\section{The Calogero model: ground state and complete spectrum}

\subsection{Hamiltonian and boundary condition}

Consider $N\ge2$ identical nonrelativistic particles of mass $m$ on a line, either spinless bosons or fermions that all occupy the same spin state. They are held in a harmonic trap of angular frequency $\omega$ and interact in pairs through an inverse-square potential. The Calogero Hamiltonian is
\begin{equation}
H=\sum_{i=1}^N\left(-\frac{\hbar^2}{2m}\frac{\partial^2}{\partial x_i^2}+\frac12m\omega^2x_i^2\right)+\frac{\hbar^2}{m}\sum_{i<j}\frac{\lambda(\lambda-1)}{(x_i-x_j)^2},
\end{equation}
where $\lambda>0$ is a dimensionless coupling. The pair potential is repulsive for $\lambda>1$, zero for $\lambda=1$ and attractive for $0<\lambda<1$. Except where $\hbar$, $\omega$ or $\ell$ is shown, we measure lengths in units of $\ell=\sqrt{\hbar/m\omega}$ and energies in units of $\hbar\omega$. With $\partial_i=\partial/\partial x_i$ and $x_{ij}=x_i-x_j$,
\begin{equation}\label{eq:cal-H}
H=-\frac12\sum_i\partial_i^2+\frac12\sum_ix_i^2+\sum_{i<j}\frac{\lambda(\lambda-1)}{x_{ij}^2}.
\end{equation}

The walls $x_i=x_j$ divide configuration space into $N!$ sectors, one for each ordering of the particles. As the separation $r$ of two particles tends to zero, the most singular part of $H$ is $-\partial_r^2+\lambda(\lambda-1)/r^2$. It annihilates $|r|^\lambda$ and $|r|^{1-\lambda}$; at $\lambda=1/2$ the second solution is $|r|^{1/2}\ln|r|$. We take as a premise that the wave function follows the first solution, $|r|^\lambda$, with no admixture of the second.

To impose this condition, introduce the square-integrable function
\begin{equation}\label{eq:cal-psi0}
\psi_0=\prod_{i<j}|x_{ij}|^\lambda\,\exp\Bigl(-\frac12\sum_ix_i^2\Bigr)
\end{equation}
and let $H$ act on the space $\mathcal D$ of products $\psi_0f$, where $f$ is a symmetric polynomial in $x_1,\dots,x_N$. Near a wall, away from the other walls, such a product is $|r|^\lambda$ times a smooth even function of $r$, as required. We shall prove that $H$ on $\mathcal D$ has a unique self-adjoint extension, and this extension is the Hamiltonian of the model.

For functions in $\mathcal D$ the probability current through a wall vanishes. We therefore solve the problem in the single sector $S$ defined by $x_1<x_2<\dots<x_N$. A function on $S$ has one symmetric and one antisymmetric continuation to the other sectors, which describe bosons and fermions respectively. The two continuations have the same energy and the same modulus, so the spectrum and the density found below hold for both statistics.

\subsection{The ground state}

Write $\psi_0=e^W$, so that inside $S$
\begin{equation}\label{eq:cal-W}
\partial_iW=\lambda\sum_{j\ne i}\frac1{x_{ij}}-x_i,
\qquad
\frac{\partial_i^2\psi_0}{\psi_0}=\partial_i^2W+(\partial_iW)^2 .
\end{equation}
In the sum of the second derivatives each pair occurs twice:
\begin{equation}
\sum_i\partial_i^2W=-2\lambda\sum_{i<j}\frac1{x_{ij}^2}-N .
\end{equation}
The sum of the squared first derivatives is
\begin{equation}
\sum_i(\partial_iW)^2=\sum_ix_i^2-2\lambda\sum_i\sum_{j\ne i}\frac{x_i}{x_{ij}}+\lambda^2\sum_i\sum_{j\ne i}\sum_{k\ne i}\frac1{x_{ij}x_{ik}} .
\end{equation}
In the double sum each pair contributes $x_i/x_{ij}+x_j/x_{ji}=1$, so this sum equals $N(N-1)/2$. In the triple sum the terms with $j=k$ give $2\sum_{i<j}x_{ij}^{-2}$. The remaining terms involve three distinct particles, and each set $\{i,j,k\}$ contributes twice the combination
\begin{equation}
\frac1{x_{ij}x_{ik}}+\frac1{x_{ji}x_{jk}}+\frac1{x_{ki}x_{kj}}
=\frac{x_{jk}-x_{ik}+x_{ij}}{x_{ij}x_{ik}x_{jk}}=0 .
\end{equation}
The three-body terms thus cancel. Collecting the others gives
\begin{equation}
\frac1{\psi_0}\sum_i\partial_i^2\psi_0=\sum_ix_i^2+2\lambda(\lambda-1)\sum_{i<j}\frac1{x_{ij}^2}-N-\lambda N(N-1).
\end{equation}
Multiplied by $-1/2$, the first two terms cancel the trap and the pair potential in \eqref{eq:cal-H}. Hence
\begin{equation}\label{eq:cal-E0}
H\psi_0=E_0\psi_0,\qquad E_0=\frac N2+\frac{\lambda N(N-1)}2 .
\end{equation}

To show that no state lies lower, apply $H$ to $\psi_0f$. The product rule and \eqref{eq:cal-E0} give $(H-E_0)\psi_0f=\psi_0Kf$, with
\begin{equation}\label{eq:cal-K}
Kf=-\frac12\sum_i\partial_i^2f-\sum_i(\partial_iW)\,\partial_if
=-\frac1{2\psi_0^2}\sum_i\partial_i\bigl(\psi_0^2\,\partial_if\bigr).
\end{equation}
Inserting \eqref{eq:cal-W} and combining the two terms that belong to each pair, we obtain $K=D-A$, where
\begin{equation}\label{eq:cal-DA}
D=\sum_ix_i\partial_i,\qquad
A=\frac12\sum_i\partial_i^2+\lambda\sum_{i<j}\frac{\partial_i-\partial_j}{x_{ij}} .
\end{equation}
If $f$ is a symmetric polynomial, $(\partial_i-\partial_j)f$ changes sign when $x_i$ and $x_j$ are exchanged. It therefore vanishes at $x_i=x_j$ and is divisible by $x_{ij}$. Every term of $Af$ is then a polynomial, and the sum over all particles and pairs is symmetric. The operator $D$ also preserves symmetric polynomials, so $H$ maps $\mathcal D$ into itself.

Denote averages in the state $\psi_0$ by
\begin{equation}
\langle f\rangle=\frac{\int_S\psi_0^2\,f\,d^Nx}{\int_S\psi_0^2\,d^Nx}.
\end{equation}
For symmetric polynomials $f$ and $g$, integrate the last form of \eqref{eq:cal-K} by parts. The surface terms vanish on the walls, where $\psi_0^2=0$ because $\lambda>0$, and at infinity because of the Gaussian. The result is
\begin{equation}\label{eq:cal-form}
\langle g^*Kf\rangle=\frac12\sum_i\bigl\langle(\partial_ig)^*\,\partial_if\bigr\rangle .
\end{equation}
This shows that $H$ is a symmetric operator on $\mathcal D$. For $g=f$ the right side is positive unless $f$ is constant. Thus $E_0$ is the lowest energy in $\mathcal D$, and it is reached by the multiples of $\psi_0$ and by no other function in $\mathcal D$. The completeness proof below extends this statement to the whole Hilbert space.

\subsection{Construction of the excited states}

Let $P$ be a homogeneous symmetric polynomial of degree $d$. Euler's theorem gives $DP=dP$, while \eqref{eq:cal-DA} shows that $AP$ is homogeneous of degree $d-2$, or zero. It follows that $DAP-ADP=-2AP$. Since every symmetric polynomial is a sum of homogeneous ones, the relations
\begin{equation}
[D,A]=-2A,\qquad [D,A^n]=-2nA^n
\end{equation}
hold on all symmetric polynomials, the second by repeated use of the first.

Because $A$ lowers the degree, the power series of $e^{-A/2}$ terminates on any symmetric polynomial. This operator is therefore well defined, and its inverse is $e^{A/2}$. Term by term,
\begin{equation}
[D,e^{-A/2}]=\sum_{n\ge1}\frac{(-1/2)^n}{n!}(-2n)A^n=A\,e^{-A/2},
\end{equation}
which can be rearranged as
\begin{equation}\label{eq:cal-sim}
K\,e^{-A/2}=(D-A)\,e^{-A/2}=e^{-A/2}D .
\end{equation}
Thus every homogeneous symmetric polynomial $P$ of degree $d$ yields an eigenfunction $e^{-A/2}P$ of $K$ with eigenvalue $d$. The coupling enters this eigenfunction through $A$, but the eigenvalue is independent of it.

To list these polynomials, use the power sums
\begin{equation}
s_k=\sum_ix_i^k,\qquad s_0=N .
\end{equation}
By the fundamental theorem on symmetric polynomials and Newton's identities, every symmetric polynomial in $N$ variables is a unique polynomial in $s_1,\dots,s_N$. The products $s_1^{n_1}\cdots s_N^{n_N}$ with nonnegative integers $n_k$ therefore form a basis, and each is homogeneous of degree $d=\sum_kkn_k$. Equation \eqref{eq:cal-sim} gives the unnormalised eigenfunctions
\begin{equation}\label{eq:cal-states}
\psi_{n_1\dots n_N}=\psi_0\,e^{-A/2}\,s_1^{n_1}s_2^{n_2}\cdots s_N^{n_N}
\end{equation}
and, with the energy unit restored, the eigenvalues
\begin{equation}\label{eq:cal-spec}
E_{n_1\dots n_N}=\hbar\omega\left[\frac N2+\frac{\lambda N(N-1)}2+\sum_{k=1}^Nk\,n_k\right],\qquad n_k=0,1,2,\dots
\end{equation}
Since $e^{-A/2}$ is invertible, the functions \eqref{eq:cal-states} are linearly independent and span $\mathcal D$. Those with different $d$ are orthogonal because $H$ is symmetric. Those with the same $d$ are finite in number and can be orthogonalised by the Gram--Schmidt procedure.

Explicit states follow from the action of $A$ on a power sum. For $k\ge2$,
\begin{equation}
\frac12\sum_i\partial_i^2s_k=\frac{k(k-1)}2s_{k-2},\qquad
\frac{(\partial_i-\partial_j)s_k}{x_{ij}}=k\sum_{a=0}^{k-2}x_i^ax_j^{k-2-a}.
\end{equation}
The second expression is symmetric in $i$ and $j$. Its sum over $i<j$ is found by summing over all $i$ and $j$, subtracting the diagonal terms, which total $k(k-1)s_{k-2}$, and halving. Therefore
\begin{equation}\label{eq:cal-As}
As_k=\frac k2\left[\lambda\sum_{a=0}^{k-2}s_as_{k-2-a}+(1-\lambda)(k-1)s_{k-2}\right].
\end{equation}
In particular $As_2=2E_0$ and $As_3=3[1+\lambda(N-1)]s_1$, while \eqref{eq:cal-DA} gives $As_1=0$ and $As_1^2=N$ directly. The polynomials $e^{-A/2}P$ built on $P=s_1$, $s_1^2$, $s_2$ and $s_3$ are then
\begin{equation}
s_1,\qquad s_1^2-\frac N2,\qquad s_2-E_0,\qquad s_3-\frac32\bigl[1+\lambda(N-1)\bigr]s_1,
\end{equation}
with excitation energies $1$, $2$, $2$ and $3$. The first two depend on the centre-of-mass coordinate $s_1/N$ alone, and the third depends on the mean square distance $s_2/N$ of the particles from the trap centre.

\subsection{Completeness}

Suppose that $\phi$ is square integrable on $S$ and orthogonal to all the functions \eqref{eq:cal-states}, and hence to all of $\mathcal D$. Continue $\phi$ symmetrically to $\mathbb R^N$. The product $\phi^*\psi_0$ is symmetric, so its integral against any polynomial equals its integral against the symmetrised polynomial, and this is zero by hypothesis. Now consider the Fourier transform
\begin{equation}
F(\mathbf k)=\int_{\mathbb R^N}\phi^*(\mathbf x)\,\psi_0(\mathbf x)\,e^{-i\mathbf k\cdot\mathbf x}\,d^Nx .
\end{equation}
The Gaussian makes $\psi_0e^{c|\mathbf x|}$ square integrable for every real $c$. By the Cauchy--Schwarz inequality the integral converges absolutely and uniformly on bounded sets of complex $\mathbf k$, so $F$ is an entire function. Each derivative of $F$ at $\mathbf k=0$ is an integral of $\phi^*\psi_0$ against a polynomial and vanishes. Hence $F$ is identically zero, and the uniqueness of the Fourier transform gives $\phi^*\psi_0=0$ almost everywhere. As $\psi_0>0$ inside $S$, we conclude that $\phi=0$.

The eigenfunctions \eqref{eq:cal-states} are therefore complete. A symmetric operator with a complete orthonormal set of eigenfunctions in its domain is essentially self-adjoint, and the spectrum of its extension is the closure of the set of eigenvalues. The values \eqref{eq:cal-spec} have no finite accumulation point. For every $N\ge2$ and $\lambda>0$, with the stated boundary condition, they consequently make up the entire spectrum, and $\psi_0$ is the nondegenerate ground state.

For $N=2$ the eigenfunctions can also be obtained by separation of variables. With $X=(x_1+x_2)/\sqrt2$ and $z=(x_1-x_2)^2/2$, equation \eqref{eq:cal-DA} gives
\begin{equation}
K=\left(X\partial_X-\frac12\partial_X^2\right)-2\left[z\partial_z^2+\left(\lambda+\frac12-z\right)\partial_z\right].
\end{equation}
By Hermite's equation the first part has the eigenfunctions $H_{n_1}(X)$ with eigenvalues $n_1$. By Laguerre's equation the second has the eigenfunctions $L_{n_2}^{(\lambda-1/2)}(z)$ with eigenvalues $2n_2$. The energies $1+\lambda+n_1+2n_2$ agree with \eqref{eq:cal-spec}.

\subsection{Relation to the free-boson spectrum}

Define the integers
\begin{equation}
\nu_j=\sum_{k=j}^Nn_k,\qquad \nu_1\ge\nu_2\ge\dots\ge\nu_N\ge0 .
\end{equation}
The map is one to one, with inverse $n_k=\nu_k-\nu_{k+1}$ and $\nu_{N+1}=0$. Each $n_k$ occurs in $k$ of the $\nu_j$, so $\sum_j\nu_j=\sum_kkn_k$ and
\begin{equation}\label{eq:cal-shift}
E=\hbar\omega\sum_{j=1}^N\left(\nu_j+\frac12\right)+\hbar\omega\,\frac{\lambda N(N-1)}2 .
\end{equation}
An ordered list $\nu_1\ge\dots\ge\nu_N$ of oscillator levels labels one state of $N$ noninteracting bosons in the same trap, and the first term is the energy of that state. The Calogero spectrum is thus the free-boson spectrum, with the same degeneracies, shifted rigidly by $\hbar\omega\lambda N(N-1)/2$.

The degeneracy $g_N(d)$ of the level $E_0+d$ is the number of solutions of $\sum_kkn_k=d$. Summing one geometric series for each $n_k$ gives, for $|q|<1$,
\begin{equation}\label{eq:cal-gen}
\sum_{d=0}^\infty g_N(d)\,q^d=\prod_{k=1}^N\frac1{1-q^k}.
\end{equation}
For $N\ge4$ the levels $d=0,1,2,3,4$ have the degeneracies $1,1,2,3,5$.

Since $\sum_j(N-j)=N(N-1)/2$, the shift in \eqref{eq:cal-shift} can be distributed among the particles:
\begin{equation}\label{eq:cal-eps}
E=\hbar\omega\sum_{j=1}^N\epsilon_j,\qquad \epsilon_j=\nu_j+\lambda(N-j)+\frac12 .
\end{equation}
Neighbouring terms obey $\epsilon_j-\epsilon_{j+1}=n_j+\lambda\ge\lambda$. The interaction therefore appears in the spectrum as an exclusion rule, which keeps the $\epsilon_j$ at least $\lambda$ apart.

\subsection{The ground-state density at large $N$}

Let $\rho(x)=\langle\sum_i\delta(x-x_i)\rangle$ be the particle density, normalised to $N$. Its moments are the averages $\langle s_k\rangle$, and the odd ones vanish because $\psi_0^2$ is unchanged when all coordinates are reversed. Setting $g=1$ in \eqref{eq:cal-form} gives $\langle Kf\rangle=0$. For $f=s_k$ this reads $k\langle s_k\rangle=\langle As_k\rangle$, and in particular
\begin{equation}\label{eq:cal-s2}
\langle s_2\rangle=E_0 .
\end{equation}

We now let $N\to\infty$ at fixed $\lambda$. By \eqref{eq:cal-s2} the mean square coordinate grows as $\lambda N/2$, so we introduce
\begin{equation}
R=\sqrt{2\lambda N},\qquad u_k=\frac{s_k}{NR^k}=\frac1N\sum_i\left(\frac{x_i}R\right)^k .
\end{equation}
The $\langle u_k\rangle$ are the moments of the probability density $R\rho(Ry)/N$ in the variable $y=x/R$. With \eqref{eq:cal-As}, the relation $k\langle s_k\rangle=\langle As_k\rangle$ becomes
\begin{equation}\label{eq:cal-rec}
\langle u_k\rangle=\frac14\sum_{a=0}^{k-2}\langle u_au_{k-2-a}\rangle+\frac{(1-\lambda)(k-1)}{4\lambda N}\langle u_{k-2}\rangle .
\end{equation}
Two estimates are needed to take its limit.

First, the moments stay bounded. For even $k>2$ and $0\le a\le k-2$, H\"older's inequality gives $|u_a|\le u_{k-2}^{a/(k-2)}$. Hence $|u_au_{k-2-a}|\le u_{k-2}$, which also holds for $k=2$ because $u_0=1$. Equation \eqref{eq:cal-rec} then implies
\begin{equation}
\langle u_k\rangle\le\frac{k-1}4\left(1+\frac{|1-\lambda|}\lambda\right)\langle u_{k-2}\rangle ,
\end{equation}
and by induction every even moment has a bound independent of $N$. The last term of \eqref{eq:cal-rec} therefore tends to zero.

Second, the averages of products factorise. For a real symmetric polynomial $f$, the function $\psi_0(f-\langle f\rangle)$ is orthogonal to $\psi_0$. It is thus a combination of eigenstates whose excitation energies are at least $1$, by \eqref{eq:cal-spec}. Together with \eqref{eq:cal-form} this bounds the variance:
\begin{equation}
\operatorname{Var}f=\bigl\langle(f-\langle f\rangle)^2\bigr\rangle\le\langle fKf\rangle=\frac12\sum_i\bigl\langle(\partial_if)^2\bigr\rangle .
\end{equation}
For $f=u_a$ with $a\ge1$ we have $\partial_iu_a=ax_i^{a-1}/(NR^a)$, and so
\begin{equation}
\operatorname{Var}u_a\le\frac{a^2}{4\lambda N^2}\langle u_{2a-2}\rangle\longrightarrow0 .
\end{equation}
By the Cauchy--Schwarz inequality, $\langle u_au_b\rangle-\langle u_a\rangle\langle u_b\rangle$ tends to zero as well.

Induction in \eqref{eq:cal-rec} now shows that the limits $\mu_n=\lim_{N\to\infty}\langle u_{2n}\rangle$ exist and satisfy
\begin{equation}
\mu_0=1,\qquad \mu_n=\frac14\sum_{j=0}^{n-1}\mu_j\,\mu_{n-1-j}\quad(n\ge1).
\end{equation}
The generating function $M(t)=\sum_n\mu_nt^n$ accordingly obeys $M=1+tM^2/4$. Choosing the root with $M(0)=1$ and expanding it by the binomial series, we find
\begin{equation}
M(t)=\frac{2\bigl(1-\sqrt{1-t}\bigr)}t,\qquad \mu_n=\frac{(2n)!}{4^n\,n!\,(n+1)!}.
\end{equation}
These are the even moments of a semicircle, since the substitution $v=y^2$ gives Euler's beta integral,
\begin{equation}
\frac2\pi\int_{-1}^1y^{2n}\sqrt{1-y^2}\,dy=\frac2\pi B\left(n+\frac12,\frac32\right)=\frac{(2n)!}{4^n\,n!\,(n+1)!},
\end{equation}
and the odd moments of the semicircle vanish. A distribution of bounded support is determined by its moments, so by the moment convergence theorem $R\rho(Ry)/N$ converges weakly to $(2/\pi)\sqrt{1-y^2}$ on $|y|\le1$ and to zero outside. Weak convergence means that integrals against bounded continuous functions of $y$ converge. In this sense, and in physical units, the large-$N$ density is
\begin{equation}\label{eq:cal-semi}
\rho_{\rm sc}(x)=\frac{\sqrt{R^2-x^2}}{\pi\lambda\ell^2}\quad(|x|\le R),\qquad R=\sqrt{\frac{2\lambda N\hbar}{m\omega}} .
\end{equation}

\subsection{Illustration: spin-polarised $^{40}$K atoms}

At $\lambda=1$ the pair potential vanishes, and the boundary condition makes the wave function vanish linearly at each wall. The antisymmetric continuation then describes noninteracting spin-polarised fermions. The Hermite polynomial $H_n$ has the leading term $2^nx^n$, so column operations reduce a determinant of these polynomials to a Vandermonde determinant:
\begin{equation}
\det\bigl[H_{j-1}(x_i)\bigr]_{i,j=1}^N=2^{N(N-1)/2}\prod_{i<j}(x_j-x_i).
\end{equation}
The continuation of $\psi_0$ is thus proportional to the Slater determinant of the oscillator levels $0,\dots,N-1$. In \eqref{eq:cal-eps} the numbers $\epsilon_j-1/2$ become distinct nonnegative integers, which is the Pauli principle.

Take $N=100$ spin-polarised fermionic $^{40}$K atoms of mass $m=39.964$~amu, modelled as noninteracting and at zero temperature. The model trap is harmonic, with an assumed axial frequency $\omega/2\pi=50$~Hz and an assumed transverse frequency $\omega_\perp/2\pi=10$~kHz; the numbers below belong to this model. The lowest state with a transverse excitation is reached by moving the atom in axial level $N-1$ to axial level $0$ of the first excited transverse level. This costs $\hbar\omega_\perp-(N-1)\hbar\omega=101\,\hbar\omega$. The cost is positive, so the ground state, and every level with a smaller excitation energy than this, is described by the one-dimensional Hamiltonian.

The units of length and energy are $\ell=2.25\,\mu\mathrm m$ and $\hbar\omega=k_B\times2.40$~nK. Equation \eqref{eq:cal-E0} gives $E_0=N^2\hbar\omega/2$, or $E_0/h=250.0$~kHz with $h=2\pi\hbar$. In the decomposition \eqref{eq:cal-shift}, the free-boson ground state accounts for $2.5$~kHz and the rigid shift for $247.5$~kHz. The excited levels follow at intervals of $50$~Hz, with the degeneracies generated by \eqref{eq:cal-gen}.

The semicircle \eqref{eq:cal-semi} has the radius $R=31.8\,\mu\mathrm m$ and the central density $\rho_{\rm sc}(0)=2.002\,\mu\mathrm m^{-1}$. By \eqref{eq:cal-s2} the root-mean-square coordinate is $\ell\sqrt{N/2}=15.9\,\mu\mathrm m$, which at $\lambda=1$ coincides with the semicircle value $R/2$ for every $N$.

The central density at finite $N$ is the sum of the squared occupied orbitals at $x=0$. The normalised orbitals are $H_n(x/\ell)\,e^{-x^2/2\ell^2}/(2^nn!\sqrt\pi\,\ell)^{1/2}$, with $H_{2j}(0)=(-1)^j(2j)!/j!$ and $H_{2j+1}(0)=0$. For even $N$ this gives
\begin{equation}
\rho(0)=\frac1{\sqrt\pi\,\ell}\sum_{j=0}^{N/2-1}\frac1{4^j}\binom{2j}{j}=\frac{N}{2^N\sqrt\pi\,\ell}\binom{N}{N/2},
\end{equation}
where the last equality follows by induction on $N/2$. For the $100$ atoms, $\rho(0)=1.997\,\mu\mathrm m^{-1}$, which lies $0.25\,\%$ below the central density of the semicircle.

How closely does the semicircle describe the whole profile when there are fewer atoms? The figure compares it with the exact density at $\lambda=1$, the sum of the squared occupied orbitals, for $N=4$ and $N=20$, plotted as $R\rho/N$ against $y=x/R$. The exact density oscillates about the semicircle with one peak per particle and has tails beyond $|x|=R$; on this scale both the oscillations and the tails shrink as $N$ grows.

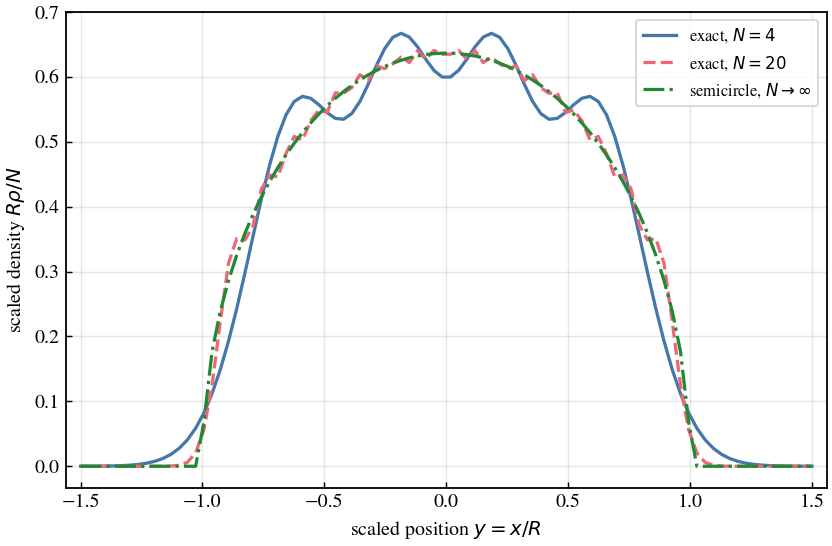

